\section*{The most probable energy loss in a thin sensor}

A charged particle that crosses a sensor loses a random amount of energy $\Delta$. We derive the probability density of $\Delta$ and the position $\Delta_p$ of its peak. At each question marked \textbf{Predict}, work out an answer before reading on.

\subsection*{Premises}

A particle of charge $ze$, mass $M$, speed $\beta c$ and Lorentz factor $\gamma=(1-\beta^2)^{-1/2}$ crosses, at normal incidence, a uniform layer of thickness $x$ with $n$ electrons per unit volume. Units are SI, $m$ is the electron mass and $r_e=e^2/(4\pi\varepsilon_0mc^2)$. Let $w(T)\,dT$ be the mean number of collisions per unit length that transfer an energy between $T$ and $T+dT$. A dividing energy $T_0$ separates soft collisions, $T<T_0$, from hard ones.

\paragraph{P1. Independent collisions.} Collisions occur independently. The loss is small compared with the kinetic energy, so $w$ is the same along the whole track.

\paragraph{P2. Hard collisions.} The energy $T_0$ lies far above the binding energies, so a hard collision is one with a free electron at rest. The projectile is treated as a spinless point charge with $|z|\alpha\ll\beta$, where $\alpha$ is the fine-structure constant. The relativistic Rutherford law then gives
\begin{equation}\label{eq:ruth}
x\,w(T)=\frac{\xi}{T^2}\left(1-\beta^2\frac{T}{W}\right),\qquad
\xi=\frac{2\pi r_e^2\,mc^2\,n z^2}{\beta^2}\,x ,
\end{equation}
for $T_0<T\le W$. Above the kinematic limit
\begin{equation}\label{eq:W}
W=\frac{2mc^2\beta^2\gamma^2}{1+2\gamma m/M+(m/M)^2}
\end{equation}
the spectrum vanishes.

\paragraph{P3. Soft collisions.} The particle is much faster than the bound electrons, and $T_0\ll W$. The mean loss in soft collisions then follows Bethe's restricted-loss formula,
\begin{equation}\label{eq:bethe}
x\int_0^{T_0}T\,w(T)\,dT=\xi\left[\ln\frac{2mc^2\beta^2\gamma^2T_0}{I^2}-\beta^2-\delta\right].
\end{equation}
Here $I$ is the mean excitation energy and $\delta$ is the density-effect correction, which accounts for the polarisation of the medium. Both are taken as those of the bulk medium and do not depend on $x$.

\paragraph{P4. The Landau limit.} The thickness is such that
\begin{equation}\label{eq:limit}
T_0\ll\xi\ll W,\qquad \sigma_0^2\equiv x\int_0^{T_0}T^2w(T)\,dT\ll\xi^2 .
\end{equation}
We write $\kappa=\xi/W$ for the small ratio of $\xi$ to the kinematic limit.

\subsection*{Step 1. The meaning of $\xi$}

\textbf{Predict.} The quantity $\xi$ is an energy proportional to the thickness. How many collisions with a transfer above $\xi$ does an average track contain?

\medskip
Integration of Eq.~\eqref{eq:ruth} gives
\begin{equation}\label{eq:count}
x\int_\xi^W w(T)\,dT=1-\kappa-\beta^2\kappa\ln\frac1\kappa ,
\end{equation}
which tends to one as $\kappa\to0$. In the same limit the mean number above any $T>T_0$ is $\xi/T$. Thus $\xi$ separates the transfers that occur many times on a track from those that are absent from most tracks.

\subsection*{Step 2. Adding the collisions}

Let $f(x,\Delta)$ be the probability density of the loss, with $f=0$ for $\Delta<0$. By P1, a further slice $dx$ adds a transfer $T$ with probability $w(T)\,dT\,dx$. A particle arrives at the loss $\Delta$ from $\Delta-T$, and it leaves $\Delta$ through any collision. The balance is
\begin{equation}\label{eq:transport}
\frac{\partial f}{\partial x}=\int_0^\infty w(T)\,\bigl[f(x,\Delta-T)-f(x,\Delta)\bigr]\,dT .
\end{equation}

\textbf{Predict.} The first term is a convolution. Which transform turns this equation into an ordinary differential equation, and with what initial value?

\medskip
Take the Laplace transform $F(x,s)=\int_0^\infty e^{-s\Delta}f\,d\Delta$, with $\operatorname{Re}s\ge0$. A shift of $\Delta$ by $T$ multiplies it by $e^{-sT}$, so
\begin{equation}
\frac{\partial F}{\partial x}=-F\int_0^\infty w(T)\left(1-e^{-sT}\right)dT .
\end{equation}
At $x=0$ no energy has been lost, so $F(0,s)=1$. The solution is
\begin{equation}\label{eq:Phi}
F=e^{-\Phi},\qquad \Phi(s)=x\int_0^\infty w(T)\left(1-e^{-sT}\right)dT .
\end{equation}

\subsection*{Step 3. Evaluating the exponent}

We split the integral at $T_0$ and evaluate it for $|s|$ of order $1/\xi$. Step 4 shows that these values carry the inverse transform.

\medskip
\textbf{Predict.} P3 gives the first moment of the soft spectrum and leaves its shape open. Why is that enough?

\medskip
For $\operatorname{Re}s\ge0$, Taylor's theorem gives $|1-e^{-sT}-sT|\le|s|^2T^2/2$. Replacing $1-e^{-sT}$ by $sT$ in the soft part therefore changes $\Phi$ by at most $|s|^2\sigma_0^2/2$, which is small by P4. What remains is $s$ times the first moment:
\begin{equation}\label{eq:soft}
\Phi_{\mathrm{soft}}=s\xi\left[\ln\frac{2mc^2\beta^2\gamma^2T_0}{I^2}-\beta^2-\delta\right].
\end{equation}

In the hard part we use $|1-e^{-sT}|\le\min(|s|T,2)$. Dropping the term $\beta^2T/W$ of Eq.~\eqref{eq:ruth} changes $\Phi$ by at most $\kappa[1+2\ln(|s|W)]$, as follows from using the first bound below $T=1/|s|$ and the second above it. Extending the upper limit from $W$ to infinity then changes $\Phi$ by at most $2\kappa$. Both changes vanish as $\kappa\to0$ at fixed $s\xi$. An integration by parts gives
\begin{equation}\label{eq:parts}
\Phi_{\mathrm{hard}}=\xi\int_{T_0}^\infty\frac{1-e^{-sT}}{T^2}\,dT
=\xi\left[\frac{1-e^{-sT_0}}{T_0}+s\,E_1(sT_0)\right].
\end{equation}
The exponential integral $E_1(y)=\int_y^\infty e^{-v}\,dv/v$ has the expansion
\begin{equation}\label{eq:E1}
E_1(y)=-C-\ln y+y+O(y^2),
\end{equation}
where $C=0.5772$ is Euler's constant and the logarithm is on its principal branch. Since $|s|T_0\ll1$ by P4, the first term in the bracket of Eq.~\eqref{eq:parts} tends to $s$, and
\begin{equation}\label{eq:hard}
\Phi_{\mathrm{hard}}=s\xi\,\bigl[1-C-\ln(sT_0)\bigr].
\end{equation}

\textbf{Predict.} The dividing energy was our own choice. What must happen to it when the two parts are added?

\medskip
It must cancel, and it does: Eq.~\eqref{eq:soft} contains $+s\xi\ln T_0$ and Eq.~\eqref{eq:hard} contains $-s\xi\ln T_0$. With the dimensionless variable $u=s\xi$ we have $\ln(sT_0)=\ln u+\ln(T_0/\xi)$, and the sum is
\begin{equation}\label{eq:sum}
\Phi=u\Lambda-u\ln u,\qquad
\Lambda=\ln\frac{2mc^2\beta^2\gamma^2\xi}{I^2}+1-C-\beta^2-\delta .
\end{equation}

\subsection*{Step 4. Inverting the transform}

\textbf{Predict.} The particle and the medium enter Eq.~\eqref{eq:sum} through $\xi$ and $\Lambda$. Which of the two sets the width of the distribution, and what does the other do?

\medskip
On the imaginary $s$ axis, $F$ is the Fourier transform of $f$, so we invert along that axis:
\begin{equation}\label{eq:scaled}
f(x,\Delta)=\frac{1}{2\pi i}\int_{-i\infty}^{i\infty}e^{s\Delta-\Phi}\,ds=\frac{\phi(\lambda)}{\xi},
\qquad \lambda=\frac{\Delta}{\xi}-\Lambda ,
\end{equation}
where
\begin{equation}
\phi(\lambda)=\frac{1}{2\pi i}\int_{-i\infty}^{i\infty}e^{u\ln u+\lambda u}\,du .
\end{equation}
This is the Landau density, and it contains no parameter. The energy $\xi$ sets the width, and $\Lambda$ shifts the curve by $\xi\Lambda$.

To obtain a real integral, put $u=it$ with $t>0$. Then $\ln u=\ln t+i\pi/2$ and $u\ln u=it\ln t-\pi t/2$. The lower half of the axis supplies the complex conjugate, so
\begin{equation}\label{eq:phi}
\phi(\lambda)=\frac1\pi\int_0^\infty e^{-\pi t/2}\cos(t\ln t+\lambda t)\,dt .
\end{equation}
The factor $e^{-\pi t/2}$ cuts the integral off at $t=|s|\xi$ of order one, which is the range used in Step 3.

\subsection*{Step 5. Locating the peak}

The Laplace transform of $\phi$ is $e^{u\ln u}$, and its $N$th power is $e^{Nu\ln(Nu)}e^{-uN\ln N}$. A sum of $N$ independent variables with density $\phi$ is therefore distributed as $N\lambda+N\ln N$, a rescaled and shifted copy of one of them. This makes $\phi$ a stable density, and by Yamazato's theorem a stable density has a single peak.

Setting $d\phi/d\lambda=0$ in Eq.~\eqref{eq:phi} gives the condition for that peak,
\begin{equation}\label{eq:mode}
\int_0^\infty t\,e^{-\pi t/2}\sin(t\ln t+\lambda_pt)\,dt=0 .
\end{equation}
Its numerical solution is $\lambda_p=-0.2228$.

\medskip
\textbf{Predict.} Convert $\lambda_p$ into an energy. Which pure numbers combine into one constant?

\medskip
Equation~\eqref{eq:scaled} gives $\Delta_p=\xi(\Lambda+\lambda_p)$. The pure numbers combine into
\begin{equation}
j=1-C+\lambda_p=0.200.
\end{equation}
Splitting the logarithm in $\Lambda$ into two, we obtain the most probable loss under P1 to P4:
\begin{equation}\label{eq:result}
\boxed{\;\Delta_p=\xi\left[\ln\frac{2mc^2\beta^2\gamma^2}{I}+\ln\frac{\xi}{I}+j-\beta^2-\delta\right].\;}
\end{equation}

\subsection*{Step 6. The dependence on thickness}

\textbf{Predict.} If the thickness is doubled, does the mean loss double? Does the most probable loss?

\medskip
The mean loss is $\bar\Delta=x\int Tw\,dT$, the derivative of Eq.~\eqref{eq:Phi} at $s=0$. Here the finite limit $W$ must be kept, because the integral of $T/T^2$ diverges without it. The hard collisions contribute $\xi[\ln(W/T_0)-\beta^2]$ for $T_0\ll W$. Adding Eq.~\eqref{eq:bethe} gives
\begin{equation}\label{eq:mean}
\bar\Delta=\xi\left[\ln\frac{2mc^2\beta^2\gamma^2W}{I^2}-2\beta^2-\delta\right].
\end{equation}
The bracket does not contain $x$, so the mean is proportional to the thickness.

The bracket of Eq.~\eqref{eq:result} does contain $x$, through $\ln(\xi/I)$. Write $\xi=kx$, with $k$ independent of $x$. For two thicknesses that both satisfy the premises,
\begin{equation}\label{eq:thick}
\frac{\Delta_p(x_2)}{x_2}-\frac{\Delta_p(x_1)}{x_1}=k\ln\frac{x_2}{x_1}.
\end{equation}
The most probable loss per unit length grows logarithmically with thickness. In particular, $\Delta_p(2x)=2\Delta_p(x)+2kx\ln2$.

The reason appears on comparing Eq.~\eqref{eq:result} with Eq.~\eqref{eq:bethe}: $\Delta_p$ equals the restricted mean loss with the cut placed at $e^j\xi$. The peak thus counts the transfers up to the size that, by Step 1, occurs about once per track. A thicker layer raises that size. The rarer transfers above it raise the mean over the peak by
\begin{equation}
\bar\Delta-\Delta_p=\xi\left[\ln\frac1\kappa-\beta^2-j\right].
\end{equation}

\subsection*{Step 7. The density effect in a model medium}

To evaluate $\delta$, take a medium whose energy-loss function is a single line at the energy $I$. Its dielectric function $\epsilon$ and its plasma energy $E_p<I$ are given by
\begin{equation}
\frac{1}{\epsilon(\omega)}=1-\frac{E_p^2}{I^2-(\hbar\omega)^2},\qquad
E_p=\hbar\sqrt{\frac{ne^2}{\varepsilon_0m}} .
\end{equation}
For such a medium, Fermi's density-effect correction in Fano's form is
\begin{equation}
\delta=\ln\left(1+\frac{\ell^2}{I^2}\right)-\frac{\ell^2}{\gamma^2E_p^2},
\end{equation}
where the energy $\ell$ is the positive root of $\beta^2\epsilon(i\ell/\hbar)=1$. This condition reads $E_p^2/(I^2+\ell^2)=1-\beta^2$, so $\ell^2=\gamma^2E_p^2-I^2$. The root exists for $\gamma E_p>I$, and then
\begin{equation}\label{eq:delta}
\delta=\ln\frac{\gamma^2E_p^2}{I^2}-1+\frac{I^2}{\gamma^2E_p^2}.
\end{equation}

\textbf{Predict.} Does $\Delta_p$ keep rising with $\gamma$?

\medskip
Insert Eq.~\eqref{eq:delta} into Eq.~\eqref{eq:result}. Both $\gamma$ and $I$ cancel from the logarithms, and $1-\beta^2=1/\gamma^2$ leaves
\begin{equation}\label{eq:plateau}
\Delta_p=\xi\left[\ln\frac{2mc^2\beta^2\xi}{E_p^2}+j+\frac1{\gamma^2}-\frac{I^2}{\gamma^2E_p^2}\right].
\end{equation}
As $\gamma\to\infty$ the last two terms vanish and $\beta\to1$. The most probable loss reaches a plateau that is independent of $I$.

\subsection*{Numerical illustration}

Protons ($z=1$) of kinetic energy $120$~GeV cross $100~\mu\mathrm{m}$ of a model silicon sensor. The model is the medium of Step 7, with an assumed electron density $n=7 \times 10^{23}~\mathrm{cm}^{-3}$ and an assumed mean excitation energy $I=170$~eV. The results below belong to this model.

The Lorentz factor is $\gamma=128.9$. Equations~\eqref{eq:ruth} and~\eqref{eq:W} give $\xi=1.78$~keV and $W=14.9$~GeV, so $\kappa=1.2 \times 10^{-7}$. The plasma energy is $E_p=31.1$~eV. Hence $\gamma E_p>I$, and Eq.~\eqref{eq:delta} gives $\delta=5.32$. Term by term, Eq.~\eqref{eq:result} reads
\begin{equation}
\frac{\Delta_p}{\xi}=18.42+2.35+0.20-1.00-5.32=14.65,
\end{equation}
so that
\begin{equation}
\Delta_p=26.1~\mathrm{keV},\qquad \frac{\Delta_p}{x}=261~\mathrm{eV}/\mu\mathrm{m}.
\end{equation}
The mean loss from Eq.~\eqref{eq:mean} is $52.4$~keV, and the Landau peak of Eq.~\eqref{eq:result} lies at $0.50$ of it.

\medskip
\textbf{Predict.} The condition $\kappa\ll1$ is met. What more must we know about the model to check the condition on $\sigma_0$ in P4?

\medskip
We need the shape of the soft spectrum. Assume that the Rutherford spectrum $\xi/T^2$ continues down to $T=I$, and that the rest of the soft loss comes in quanta of energy $I$. Equation~\eqref{eq:bethe} fixes the mean number of these quanta at $B/a$, where
\begin{equation}
a=\frac I\xi,\qquad B=\ln\frac{2mc^2\beta^2\gamma^2}{I}-\beta^2-\delta .
\end{equation}
The quanta contribute $(B/a)(1-e^{-au})$ to $\Phi$, and the continuum contributes Eq.~\eqref{eq:parts} with $I$ in place of $T_0$. Expanding with Eq.~\eqref{eq:E1} to one order beyond Step 3 gives
\begin{equation}
\Phi=\frac{B+1}{a}\left(1-e^{-au}\right)+uE_1(au)
=u\Lambda-u\ln u-\frac b2u^2+O(a^2u^3),
\end{equation}
with $b=(B-1)a$. For this spectrum $\sigma_0^2/\xi^2=b+T_0/\xi$, and here $b=1.06$. The condition $\sigma_0^2\ll\xi^2$ is thus not met at this thickness, so we keep the quadratic term and find its effect on the peak.

With $u=it$, the term multiplies the integrands of Eqs.~\eqref{eq:phi} and~\eqref{eq:mode} by $e^{-bt^2/2}$. This convolves the Landau density with a Gaussian of variance $b\xi^2$, and the root of Eq.~\eqref{eq:mode} moves to $\lambda=0.155$. The peak of the model rises by $0.67$~keV, or $2.6$\%, from the Landau value of $26.1$~keV to $26.8$~keV.

The plot below shows the density $f(x,\Delta)$ for protons of $120$~GeV in $100~\mu\mathrm{m}$ of the model sensor, both in the Landau limit and after convolution with the Gaussian of variance $b\xi^2$, where $b=1.06$. The fluctuations of the soft loss make the peak lower and wider and move it to a slightly larger loss. They hardly change the long tail of rare hard collisions, which continues far beyond the plotted range and puts the mean at $52.4$~keV, about twice the most probable loss.

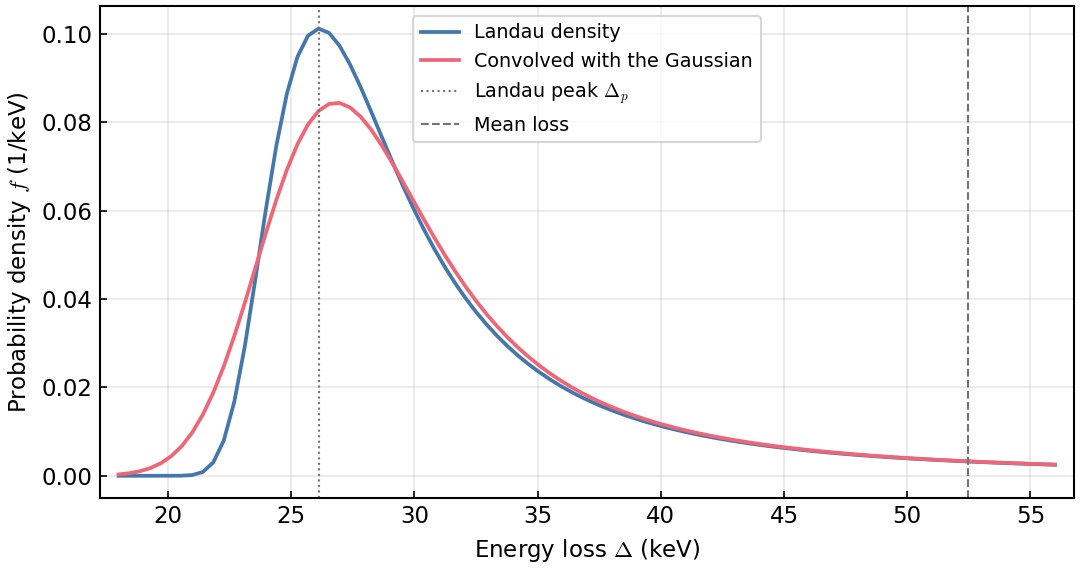

